\section*{A quarter-wave stack as a barrier for phonons}

A longitudinal elastic wave of frequency $f$ travels along $x$, normal to a stack of flat layers. The layers are linear, lossless, free of dispersion and perfectly bonded, so the normal stress and the particle velocity are continuous at each interface. All fields carry the factor $e^{-i\omega t}$ with $\omega=2\pi f$. Let $v$ be the particle velocity and $p$ the negative normal stress. A layer of density $\rho$ and sound speed $c$ has the impedance $Z=\rho c$ and the wavenumber $k=\omega/c$.

The stack has $N$ pairs. Each pair is a layer of impedance $Z_1$ followed by one of impedance $Z_2\neq Z_1$, and the medium on both sides of the stack has impedance $Z_0$. The goal is the fraction $\mathcal T$ of incident energy that passes. Frequency is conserved in a linear stack, so $\mathcal T$ is also the fraction of phonons that passes.

At each ``Predict'', cover the lines below it and commit to an answer before you read on.

\subsection*{Problem 1. One layer as a matrix}

A layer fills $0<x<d$. Find the matrix $M$ that gives $(p,v)$ at $x=0$ from $(p,v)$ at $x=d$.

\paragraph{Predict.} Which entries of $M$ survive when the layer is a quarter of a wavelength thick?

\paragraph{Solution.} Newton's law reads $-i\omega\rho v=-\partial p/\partial x$. A wave $p=ae^{ikx}$ therefore has $v=p/Z$, and a wave $p=be^{-ikx}$ has $v=-p/Z$. Their sum is
\begin{equation}
p=ae^{ikx}+be^{-ikx},\qquad Zv=ae^{ikx}-be^{-ikx}.
\end{equation}
Write $\varphi=kd$ for the phase across the layer. The values at $x=d$ fix the amplitudes:
\begin{equation}
a=\tfrac12e^{-i\varphi}\,[p(d)+Zv(d)],\qquad
b=\tfrac12e^{i\varphi}\,[p(d)-Zv(d)].
\end{equation}
At $x=0$ we have $p=a+b$ and $Zv=a-b$, so
\begin{equation}
\begin{pmatrix}p(0)\\v(0)\end{pmatrix}
=M\begin{pmatrix}p(d)\\v(d)\end{pmatrix},\qquad
M=\begin{pmatrix}\cos\varphi&-iZ\sin\varphi\\-(i/Z)\sin\varphi&\cos\varphi\end{pmatrix}.
\label{layer}
\end{equation}
The determinant is $\cos^2\varphi+\sin^2\varphi=1$. For a quarter wave, $\varphi=\pi/2$, the diagonal vanishes and the off-diagonal entries $-iZ$ and $-i/Z$ survive. Such a layer turns stress into velocity and velocity into stress.

Since $p$ and $v$ are continuous, the matrix of a stack is the product of its layer matrices, written in the order in which the incident wave meets them.

\subsection*{Problem 2. From the matrix to the transmitted energy}

A stack has the matrix $M$ with entries $M_{11},M_{12},M_{21},M_{22}$. A wave with $p$-amplitude 1 arrives from the left. Find the transmitted amplitude $t$ and the energy fraction $\mathcal T$.

\paragraph{Predict.} Must $|t|^2$ be corrected by a ratio of impedances to give the energy fraction?

\paragraph{Solution.} Let $s$ be the reflected $p$-amplitude. At the front face $p=1+s$ and $Z_0v=1-s$. At the back face there is a right-going wave alone, so $p=t$ and $v=t/Z_0$. The matrix links the two faces:
\begin{equation}
1+s=t\left(M_{11}+\frac{M_{12}}{Z_0}\right),\qquad
1-s=t\left(Z_0M_{21}+M_{22}\right).
\label{faces}
\end{equation}
Adding the equations removes $s$:
\begin{equation}
t=\frac{2}{M_{11}+M_{12}/Z_0+Z_0M_{21}+M_{22}}.
\label{t}
\end{equation}
The mean energy flux of a travelling wave is $\tfrac12\mathrm{Re}(pv^*)=|p|^2/(2Z_0)$. Both outer media have the same $Z_0$, which cancels in the ratio of fluxes. Hence $\mathcal T=|t|^2$ without a correction.

\subsection*{Problem 3. Where is the middle of the gap?}

Both kinds of layer are a quarter wavelength thick at the frequency $f_0$, so $d_j=c_j/(4f_0)$ for $j=1,2$. Show that $f_0$ is the centre of the lowest frequency gap of the endlessly repeated pair, and find the edges of that gap.

\paragraph{Predict.} The two materials have different sound speeds. Do their layers still share one phase $\varphi$ when $f\neq f_0$?

\paragraph{Solution.} They do, because $\varphi=2\pi fd_j/c_j=\pi f/(2f_0)$ contains no property of the material. With this common phase, the matrix \eqref{layer} gives half the trace of one pair as
\begin{equation}
\tfrac12\,\mathrm{tr}(M_1M_2)=\cos^2\varphi-\frac12\left(\frac{Z_1}{Z_2}+\frac{Z_2}{Z_1}\right)\sin^2\varphi .
\label{trace}
\end{equation}
The determinant of the pair is 1, so its two eigenvalues are $\lambda$ and $1/\lambda$, and \eqref{trace} equals $\tfrac12(\lambda+1/\lambda)$. If this number lies between $-1$ and $1$, then $|\lambda|=1$ and waves propagate. If its magnitude exceeds 1, then $\lambda$ is real with $|\lambda|\neq1$, and the fields grow or decay from pair to pair. That is the gap.

The right side of \eqref{trace} never exceeds 1, so a gap requires it to fall below $-1$. With $\cos^2\varphi=1-\sin^2\varphi$ this condition becomes
\begin{equation}
\sin^2\varphi>\frac{4Z_1Z_2}{(Z_1+Z_2)^2}
\quad\Longleftrightarrow\quad
|\cos\varphi|<\frac{|Z_1-Z_2|}{Z_1+Z_2}.
\end{equation}
For $0<\varphi<\pi$ this interval is symmetric about $\varphi=\pi/2$, which is $f=f_0$. The edges are
\begin{equation}
f_\pm=f_0\left[1\pm\frac{2}{\pi}\arcsin\frac{|Z_1-Z_2|}{Z_1+Z_2}\right].
\label{edges}
\end{equation}

\subsection*{Problem 4. Transmission of $N$ pairs at midgap}

Find $\mathcal T$ at $f=f_0$ for a finite stack of $N$ pairs.

\paragraph{Predict.} Suppose one pair passes the fraction $\mathcal T_1$. Do $N$ pairs pass $\mathcal T_1^N$, more than that, or less?

\paragraph{Solution.} Set $\varphi=\pi/2$ in \eqref{layer} and multiply the matrices of one pair:
\begin{equation}
M_1M_2=
\begin{pmatrix}0&-iZ_1\\-i/Z_1&0\end{pmatrix}
\begin{pmatrix}0&-iZ_2\\-i/Z_2&0\end{pmatrix}
=-\begin{pmatrix}Z_1/Z_2&0\\0&Z_2/Z_1\end{pmatrix}.
\end{equation}
The product is diagonal, so its $N$th power follows entry by entry. With $\eta=\ln(Z_1/Z_2)$,
\begin{equation}
(M_1M_2)^N=(-1)^N\begin{pmatrix}e^{N\eta}&0\\0&e^{-N\eta}\end{pmatrix}.
\label{power}
\end{equation}

\paragraph{Predict.} Look at \eqref{t} and \eqref{power} together. What happens to $Z_0$?

In \eqref{t} the outer impedance multiplies or divides the off-diagonal entries alone. These are zero here, so $Z_0$ drops out:
\begin{equation}
t=\frac{2(-1)^N}{e^{N\eta}+e^{-N\eta}}=\frac{(-1)^N}{\cosh N\eta},
\end{equation}
\begin{equation}
\boxed{\;\mathcal T=\operatorname{sech}^2\!\left[N\ln\frac{Z_1}{Z_2}\right]\;}
\label{result}
\end{equation}

The reflected wave provides a check. The first equation of \eqref{faces} gives
\begin{equation}
s=\frac{2e^{N\eta}}{e^{N\eta}+e^{-N\eta}}-1=\tanh N\eta ,
\end{equation}
and $\tanh^2N\eta+\operatorname{sech}^2N\eta=1$, so no energy is lost.

Now the first prediction. Expanding $(\cosh\eta+\sinh\eta)^N=e^{N\eta}$ and keeping the part even in $\eta$ gives
\begin{equation}
\cosh N\eta=\cosh^N\eta+\binom N2\cosh^{N-2}\eta\,\sinh^2\eta+\dots
\end{equation}
No term on the right is negative, and for $N\geq2$ the second is positive. Hence $\mathcal T<\mathcal T_1^N$: the stack passes less than the product of its separate pairs.

Solving \eqref{result} for $N$ gives the number of pairs that keeps the transmission at or below a target $\mathcal T_*$:
\begin{equation}
N\geq\frac{\operatorname{arcosh}\left(\mathcal T_*^{-1/2}\right)}{|\ln(Z_1/Z_2)|}.
\label{count}
\end{equation}

\subsection*{Problem 5. From transmission to heat flow}

The outer media are heat reservoirs at temperatures $\Theta_h$ and $\Theta_c<\Theta_h$. They send mutually incoherent thermal phonons towards the stack. Find the net heat flow per unit frequency at $f_0$ in the longitudinal channel at normal incidence.

\paragraph{Predict.} Does the sound speed of the reservoirs enter?

\paragraph{Solution.} Take a reservoir of length $L$ with periodic boundary conditions and sound speed $c_0$. Its modes that run towards the stack are spaced by $c_0/L$ in frequency, and a phonon in one of them crosses a given plane at the rate $c_0/L$. The two factors cancel. The arrival rate per unit frequency is then the Bose occupation $n(f,\Theta)=1/(e^{hf/k_B\Theta}-1)$, without any sound speed.

A phonon from the other side meets the layers in reverse order. This changes the sign of $\eta$ and leaves \eqref{result} as it was, so both directions share one $\mathcal T$:
\begin{equation}
\frac{dP}{df}\bigg|_{f_0}=hf_0\left[n(f_0,\Theta_h)-n(f_0,\Theta_c)\right]\mathcal T .
\label{heat}
\end{equation}
For $hf_0\ll k_B\Theta_c$ the expansion $hf\,n=k_B\Theta-\tfrac12hf+\dots$ applies. The second term cancels in the difference, which leaves
\begin{equation}
\frac{dP}{df}\bigg|_{f_0}\simeq k_B(\Theta_h-\Theta_c)\,\mathcal T .
\label{classical}
\end{equation}

\subsection*{Problem 6. A three-pair tungsten/silicon dioxide reflector}

A model reflector has $N=3$ pairs, tungsten first, between two silicon reservoirs. Its midgap frequency is $f_0=2$ GHz. The tungsten layers are crystals with a [100] axis along $x$. They have the compiled stiffness $C_{11}=522.39$ GPa (room temperature, Blaschke) and an assumed density of 19000 kg/m$^3$. The oxide has an assumed density of 2200 kg/m$^3$ and an assumed longitudinal sound speed of 6000 m/s. The reservoirs are at 310 K and 300 K.

Find the layer thicknesses, the gap, the midgap transmission and the heat flow per unit frequency at $f_0$. Is a target of $\mathcal T_*=0.0001$ met, and would two pairs meet it?

\paragraph{Predict.} Which property of silicon do you need to look up?

\paragraph{Solution.} None: $Z_0$ has dropped out of \eqref{result}, and the sound speed of the reservoirs has dropped out of \eqref{heat}.

\emph{Impedances.} For a longitudinal wave along [100] the stress is $C_{11}$ times the strain, so $c_1=\sqrt{C_{11}/\rho_1}$ and $Z_1=\sqrt{\rho_1C_{11}}$. This gives $c_1=5243$ m/s and $Z_1=99.6$ MPa\,s/m. The oxide has $Z_2=\rho_2c_2=13.2$ MPa\,s/m. The ratio is $Z_1/Z_2=7.55$, and its logarithm is $\eta=2.021$.

\emph{Thicknesses.} The quarter-wave condition $d_j=c_j/(4f_0)$ gives 655 nm of tungsten and 750 nm of oxide.

\emph{Gap.} The edges \eqref{edges} lie at 0.889 GHz and 3.11 GHz.

\emph{Transmission.} Equation \eqref{result} becomes
\begin{equation}
\mathcal T=\operatorname{sech}^2(3\eta),
\end{equation}
which is 21.6 parts per million, or a transmission loss $-10\log_{10}\mathcal T$ of 46.6 dB. One pair gives a loss of 11.7 dB and two pairs give 29.1 dB. Multiplying three separate pair transmissions would have predicted 312 parts per million, which is too much, as Problem 4 showed.

The transmitted energy fraction $\mathcal T$ is plotted against frequency across the gap for three pairs with $Z_1/Z_2=7.55$ and two choices of the outer impedance, $Z_0=Z_2$ and $Z_0=Z_2/3$. The curves separate on either side of $f_0$ and meet at $f_0$ itself, at 21.6 parts per million: the outer impedance drops out at midgap, but not in the rest of the gap.

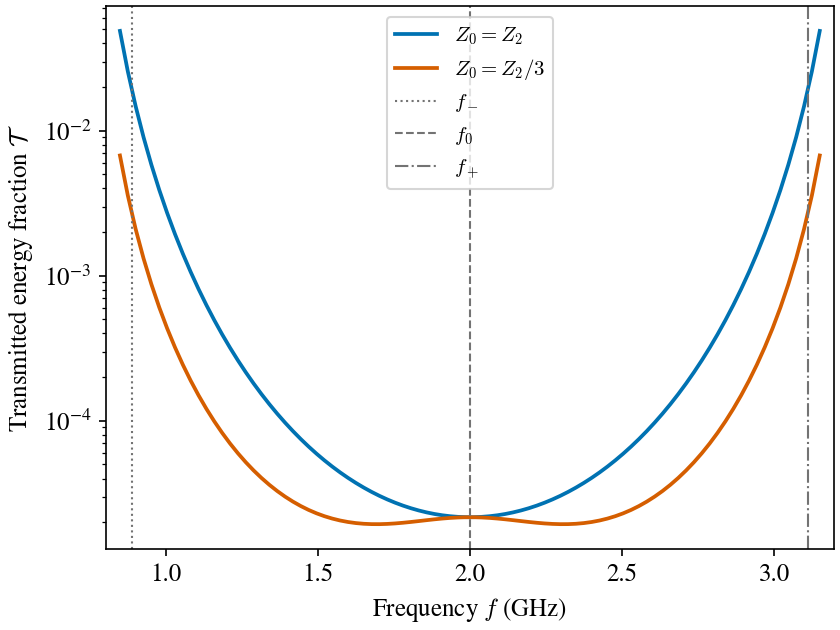

\emph{Target.} The right side of \eqref{count} is 2.62. Three pairs meet the target and two do not.

\emph{Heat.} Equation \eqref{heat} gives 18.6 neV per second and per hertz of bandwidth at $f_0$. The short form \eqref{classical} agrees with it to within one part in a million.

\paragraph{Predict.} What does the same stack do to phonons at $2f_0$?

There each layer is half a wavelength thick, $\varphi=\pi$, and \eqref{layer} reduces to minus the unit matrix. The six layers together give the unit matrix, and \eqref{t} yields $\mathcal T=1$. At 4 GHz the channel carries 0.862 meV per second and per hertz, as if the stack were absent. In this model the reflector suppresses the heat flow of normally incident longitudinal phonons at $f_0$ by the factor \eqref{result} and leaves that at $2f_0$ untouched.